RAMP SPEED AND LAUNCH DELAY IN A MARKET THAT CLOSES

Take a product whose good output approaches a mature rate Q with time constant τ after a launch delay d, and whose discounted price falls from p at the rate g. The present value of its lifetime revenue is pQ exp(−gd)/[g(1 + gτ)], and a unit of delay costs 1 + gτ times as much as a unit of added τ. Both statements assume that sales go on without end. This page shows where that assumption enters, replaces it with a closing date and derives the corrections.

The example is a model smartphone processor with a two-year market life and the assumed values g = 0.040 per month, τ = 4 months and d = 2 months. In this model a fixed closing date lowers the revenue by 48.1 % but raises the factor 1 + gτ by just 1.1 %. If the closing date instead slips along with the launch, the factor drops from 1.16 to 0.61, and delay becomes the cheaper of the two setbacks.

1. Model and conventions

Time t is counted from the planned launch date, and ∫[a, b] denotes an integral from a to b. There are five premises.

P1, output. No good dies are made before t = d, where d ≥ 0. From then on they are made at the rate

    q(t) = Q[1 − exp(−(t − d)/τ)].    (1)

With constant wafer starts and a fixed number of dies per wafer, this describes a yield that starts at zero and closes the gap to its mature value with the time constant τ > 0.

P2, price. Each good die is sold when it is made, at the price p exp(−γt). The price follows the calendar and does not depend on d, on τ or on the number of dies sold.

P3, discounting. Money is discounted to t = 0 at the continuous rate r. A die sold at time t therefore has the present value p exp(−gt), with g = γ + r, and we take g > 0. Setting r = 0 gives the undiscounted revenue.

P4, meaning of cost. The cost of a setback is the present value of the revenue that it removes. Manufacturing and engineering expenses are outside the model, and p, Q and g stay fixed when d or τ is changed.

P5, no end. Sales continue for all t > d. This is the assumption under examination.

Let R be the present value of the lifetime revenue. The marginal cost of delay D, the marginal cost of a slower ramp S and their ratio ρ are defined by

    D = −∂R/∂d,    S = −∂R/∂τ,    ρ = D/S.    (2)

A quantity calculated with P5 carries the mark ∞. Three abbreviations are used:

    u = t − d,    k = g + 1/τ,    V = pQ exp(−gd).

Here u is the time since the actual launch, and V is the discounted revenue per unit time that mature output would earn on the actual launch date. The definition of k gives kτ = 1 + gτ.

2. Where the assumption enters

Multiply the output (1) by the discounted price and integrate from t = d onwards. In terms of u,

    R∞ = V ∫[0, ∞] [exp(−gu) − exp(−ku)] du = V(1/g − 1/k).    (3)

The first term is the revenue of a factory that is mature from its first day. The second is the revenue lost to the ramp. Since k − g = 1/τ, the bracket 1/g − 1/k equals 1/(gkτ), so that

    R∞ = pQ exp(−gd)/[g(1 + gτ)].    (4)

Differentiating with respect to d and τ gives

    D∞ = gR∞ = V/(1 + gτ),
    S∞ = V/(1 + gτ)²,
    ρ∞ = 1 + gτ.    (5)

P5 was used twice. Its first use is to make both exponentials in (3) vanish at the upper limit. They decay on different time scales, 1/g for the mature revenue and the shorter 1/k for the ramp loss, so a given market life can be long compared with one and short compared with the other.

Its second use is in the change of variable from t to u. An infinite upper limit stays infinite when d is subtracted from it, so d appears nowhere but in the prefactor V. That is the origin of D∞ = gR∞: a delay moves the whole sales history to lower prices and leaves its length unchanged. With a fixed closing date, a delay also shortens the selling period.

3. Revenue with a closing date

Replace P5 by the following premise.

P5′, fixed end. Sales stop at a calendar time T > d, which does not depend on d or τ. Output after T earns nothing.

The selling period is now L = T − d. We measure it in units of the decay time of the ramp loss by

    x = kL = gL + L/τ.

The integral in (3) runs from 0 to L and gives

    R = V{[1 − exp(−gL)]/g − [1 − exp(−x)]/k}.    (6)

Separate the terms that make up R∞, and use V exp(−gL) = pQ exp(−gT) in the others:

    R = R∞ − A + B,
    A = (pQ/g) exp(−gT),
    B = (V/k) exp(−x) = (pQ/k) exp(−gT) exp(−L/τ).    (7)

The term A is the value that mature output would have earned after T. Subtracting it removes too much, because R∞ already allows for the part of the ramp loss that falls after T. The term B restores that part. Dividing by R∞ gives

    R/R∞ = 1 − ε₁ + ε₂,
    ε₁ = (1 + gτ) exp(−gL),
    ε₂ = gτ exp(−x).    (8)

The two corrections are in the ratio

    ε₂/ε₁ = [gτ/(1 + gτ)] exp(−L/τ).    (9)

Both factors on the right are less than 1, so ε₁ is the larger correction for all allowed parameters, and

    R∞(1 − ε₁) < R < R∞.

The first correction to the revenue is thus the factor 1 − ε₁. By (9), the term it leaves out is smaller than ε₁ by at least the factor exp(−L/τ). A fast ramp does not remove the first correction: as τ tends to zero, ε₁ tends to exp(−gL), the ratio of the discounted price at closing to that at launch.

4. Marginal costs with a closing date

The term A in (7) contains neither d nor τ. It drops out of both derivatives in (2), so the whole correction to the marginal costs comes from B.

In the last form of B, the delay enters through L = T − d, and τ enters through L/τ and through k, with ∂k/∂τ = −1/τ². Therefore

    ∂B/∂d = B/τ,
    ∂B/∂τ = B[L/τ² + 1/(kτ²)] = B(1 + x)/(kτ²).

Insert B = (V/k) exp(−x) and kτ = 1 + gτ, and subtract these derivatives from D∞ and S∞:

    D = D∞[1 − exp(−x)],
    S = S∞[1 − (1 + x) exp(−x)].    (10)

Both costs are positive, because exp(x) > 1 + x for x > 0. Both are lower than their values under P5, and S is lower by the larger fraction. Their ratio is

    ρ = (1 + gτ)(1 + δ),
    δ = x/[exp(x) − 1 − x].    (11)

The exponential series turns δ into 1/(x/2 + x²/6 + x³/24 + …). Hence δ is positive and falls steadily as x grows. Under P5′ the factor 1 + gτ is a lower bound on ρ, and a unit of delay costs more than a unit of added τ for every length of the selling period.

For large x, multiply the numerator and denominator of δ by exp(−x) and keep the leading term. The first correction to the cost ratio is

    ρ ≈ (1 + gτ)(1 + δ₁),    δ₁ = x exp(−x).    (12)

Its error follows from the same step, which gives δ₁/δ = 1 − (1 + x) exp(−x). The first correction falls short of δ by the fraction (1 + x) exp(−x) of δ.

Equations (8) and (12) contain different exponentials. The revenue formula (4) needs exp(−gL) to be small, which requires the discounted price to have decayed by the closing date. The marginal costs (5) need x to be large, and since x = gL + L/τ, it is enough that the ramp finishes well before the market closes.

5. Why the closing date favours the slower ramp

The timing of the lost dies explains the sign of δ. Differentiating (1) at a fixed t > d gives the output lost per unit of each setback:

    −∂q/∂d = (Q/τ) exp(−u/τ),
    −∂q/∂τ = (u/τ)(Q/τ) exp(−u/τ).    (13)

Integrated over all u > 0, each expression gives Q. In a market without an end, a unit of delay and a unit of added τ therefore lose the same number of dies. The losses caused by delay occur at a mean time τ after launch, and those caused by added τ at a mean time 2τ, when the price is lower.

Now weight (13) with the discounted price and integrate over the selling period. The moving lower limit t = d contributes nothing to D, because q(d) = 0. The results are

    D = (V/τ) ∫[0, L] exp(−ku) du,
    S = (V/τ²) ∫[0, L] u exp(−ku) du,

and carrying out the integrals reproduces (10). Their ratio can be written

    ρ = τ/ū,    ū = 1/k − L/[exp(x) − 1],    (14)

where ū is the mean of u over the selling period, taken with the weight exp(−ku).

With no erosion, no discounting and no end, ū equals τ and the two setbacks cost the same. A positive g shifts the weight to earlier times and reduces ū to 1/k, which yields the factor 1 + gτ. A closing date cuts off the late times and reduces ū further, which yields the factor 1 + δ. The second effect survives at g = 0: equation (11) then gives ρ = 1 + δ with x = L/τ, so a closing date makes delay the dearer setback even at a constant price.

6. Size of the corrections for a two-year market life

The market for the model processor closes T = 24 months after the planned launch. All other parameters are assumed round values, and the results describe this model and no actual product.

    Price erosion rate γ: 0.03 per month
    Discount rate r: 0.01 per month
    Launch delay d: 2 months
    Ramp time constant τ: 4 months
    Initial price p: 40 dollars per good die
    Mature output Q: 5 million good dies per month

These give g = 0.040 per month, gτ = 0.16 and a selling period L = 22 months. The two decay times are 1/g = 25.0 months and 1/k = 3.45 months. The selling period is shorter than the first and more than six times the second, with gL = 0.88 and x = 6.38.

Revenue. Equation (4) gives R∞ = 3978.9 million dollars. The first correction is ε₁ = 0.481, which corresponds to A = 1914.5 million dollars and leaves 2064.5 million. The remaining term is ε₂ = 2.7 × 10⁻⁴, or B = 1.1 million dollars, and the full result (6) is R = 2065.6 million. Assuming an endless market overstates the revenue by a factor of 1.93, while the formula with the first correction is within 0.052 % of R.

Marginal costs. In millions of dollars per month of setback, the cost of delay falls from D∞ = 159.2 to D = 158.9, a drop of 0.17 %. The cost of a slower ramp falls from S∞ = 137.2 to S = 135.5, a drop of 1.25 %.

Cost ratio. The first correction is δ₁ = 1.08 %, against the full δ = 1.10 %. The ratio is 1.1600 under P5, 1.1725 with the first correction and 1.1727 in full. The premium of delay over added τ, which is ρ − 1, is more sensitive than the ratio itself: it rises by 7.9 % of its value under P5.

Fractional costs. Because D hardly changes while R nearly halves, the share of lifetime revenue lost per month of delay nearly doubles. From (5), (8) and (10),

    D/R = g[1 − exp(−x)]/(1 − ε₁ + ε₂).    (15)

This is 7.69 % per month, against g = 4.00 % per month under P5. The relation D∞ = gR∞ therefore cannot be carried over to the corrected revenue. The product gR is 82.6 million dollars per month, which understates the cost of delay under P5′ by 48 %.

Dependence on the ramp. The table repeats the calculation for other assumed values of τ, with g, d and T unchanged. The last two columns give ρ with the first correction (12) and in full (11).

    τ (months) | x | R/R∞ | 1 + gτ | ρ, first | ρ, full
    2 | 11.88 | 0.552 | 1.0800 | 1.0801 | 1.0801
    4 | 6.38 | 0.519 | 1.1600 | 1.1725 | 1.1727
    8 | 3.63 | 0.461 | 1.3200 | 1.4471 | 1.4648
    12 | 2.71 | 0.418 | 1.4800 | 1.7463 | 1.8333

In every row the closing date removes more than two fifths of R∞. The correction to the ratio grows with τ and reaches δ = 23.9 % in the last row, where the ramp time constant is more than half the selling period.

Range of use. Choose a tolerance η = 5 %. Since δ falls steadily with x, the condition δ ≤ η is equivalent to x ≥ x*, where the root of δ = η is x* = 4.58. For x* > gL, as here, this means

    τ ≤ L/(x* − gL),

or τ ≤ 5.95 months. For the revenue, (8) shows that ε₁ ≤ η keeps the shortfall below the fraction η of R∞. That condition means

    T ≥ d + (1/g) ln[(1 + gτ)/η],

which at τ = 4 months calls for a market life of 80.6 months. The two-year market meets the tolerance for the cost ratio and misses it for the revenue.

7. Present value of a faster ramp

Let an improvement in yield learning shorten the time constant from τ to τ′ < τ at an unchanged launch date. Its present value G is the resulting increase in R. Under P5, the difference of two expressions of the form (4) is

    G∞ = V(τ − τ′)/[(1 + gτ)(1 + gτ′)].    (16)

Under P5′ the term A is the same before and after the improvement and cancels, leaving

    G = G∞ − [B(τ) − B(τ′)].    (17)

Section 4 showed that B increases with τ, and B is positive. Hence G is less than G∞, by an amount smaller than B(τ).

For an assumed τ′ = 3 months, G∞ = 142.1 million dollars and G = 141.2 million. The endless-market formula overstates the value of the faster ramp by 0.67 %. Expressed as a share of lifetime revenue, the same improvement is worth 3.57 % under P5 and 6.83 % under P5′. In this model the gain in dollars carries over from the endless market to within one percent, while the gain as a share of revenue nearly doubles.

8. A closing date that moves with the launch

P5′ ties the end of sales to the calendar. A market life can also be counted from the actual launch, so that a late product stops selling late. To cover both cases, let each unit of extra delay move T by θ units, with 0 ≤ θ ≤ 1, starting from the same values of d and T as before. The closing date still does not depend on τ, so R and S at the starting point are unchanged.

Moving the closing date adds revenue at the rate at which the product is earning when it closes:

    E = ∂R/∂T = pQ exp(−gT)[1 − exp(−L/τ)].    (18)

By the chain rule, the cost of delay and the cost ratio become

    D(θ) = D − θE,    ρ(θ) = (D − θE)/S,    (19)

where D and S are given by (10). At θ = 1 the selling period L is constant, so d enters (6) through V alone and D(1) = gR. With (5), (8) and (10),

    ρ(1) = (1 + gτ)(1 − ε₁ + ε₂)/[1 − (1 + x) exp(−x)].    (20)

Dropping the terms that contain exp(−x) leaves the first correction for this case:

    ρ(1) ≈ (1 + gτ)(1 − ε₁).

It has the opposite sign to the correction in (12), and its size is set by ε₁ instead of δ₁. The reason is that A depends on T, so it no longer drops out of the derivative with respect to d.

For the model processor, E = 76.3 million dollars per month and D(1) = 82.6 million dollars per month. The ratio is ρ(1) = 0.610, and its first-correction estimate is 0.602. A month of delay now costs less than a month of added τ. Equation (19) is linear in θ, and the two costs are equal at

    θ* = (D − S)/E = 0.307.    (21)

Delay remains the dearer setback in this model as long as the closing date recovers less than 30.7 % of any slip in the launch.

The cost ratio ρ is plotted against the closing date T for g = 0.040 per month, τ = 4 months and d = 2 months. With a fixed closing date it falls quickly to the endless-market value 1 + gτ = 1.16, and the first correction (12) lies visibly below the full result only for short market lives. With a date that follows the launch in full, the ratio approaches the same value from below on the much longer time scale 1/g, and delay stays the cheaper setback up to T ≈ 55 months.

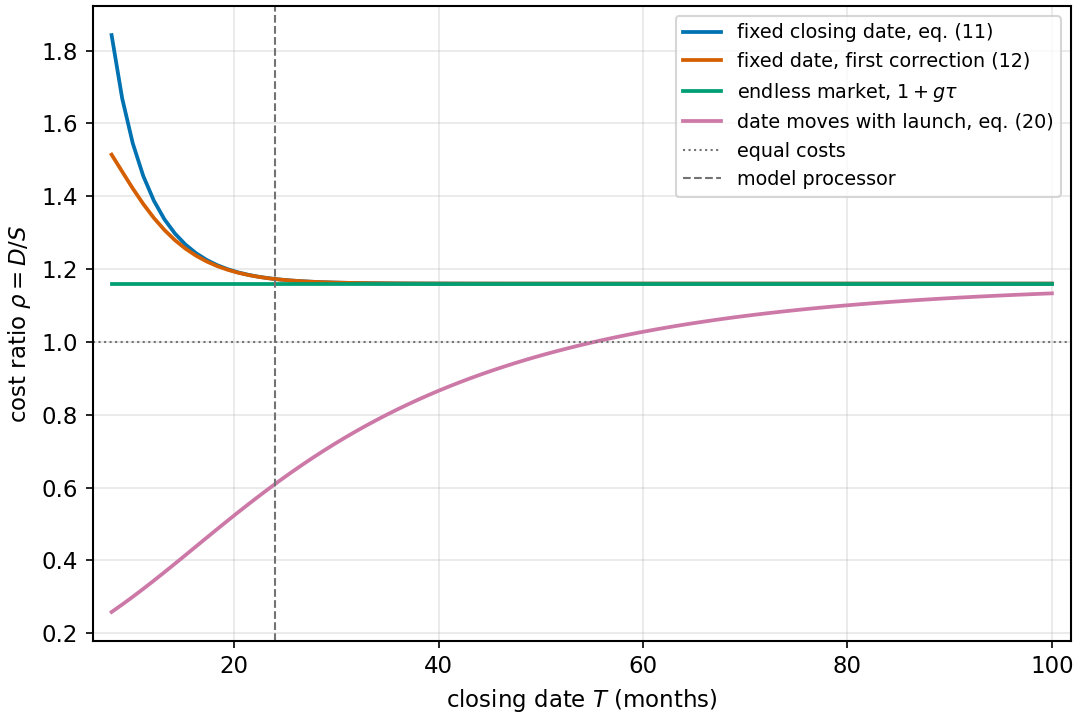

9. Trading a later launch for a faster ramp

Suppose that the improvement from τ to τ′ requires an extra delay Δ. The break-even delay is the value of Δ at which the revenue is the same as without the improvement.

Under P5, equating two expressions of the form (4) gives

    Δ = (1/g) ln[(1 + gτ)/(1 + gτ′)] = 0.877 months.

With a fixed closing date, Δ solves R(d + Δ, τ′) = R(d, τ), with R taken from (6) at constant T. The root is unique because D > 0, and it is Δ = 0.872 months.

With a closing date that follows the launch in full, the extra delay multiplies the improved revenue R + G by exp(−gΔ), so that

    Δ = (1/g) ln(1 + G/R) = 1.65 months.

An assumed offer to launch 1 month later in return for cutting τ from 4 to 3 months lies above the first two break-even values and below the third. In the model it loses 19.5 million dollars in an endless market, loses 20.4 million with a fixed closing date, and gains 54.6 million when the closing date moves with the launch.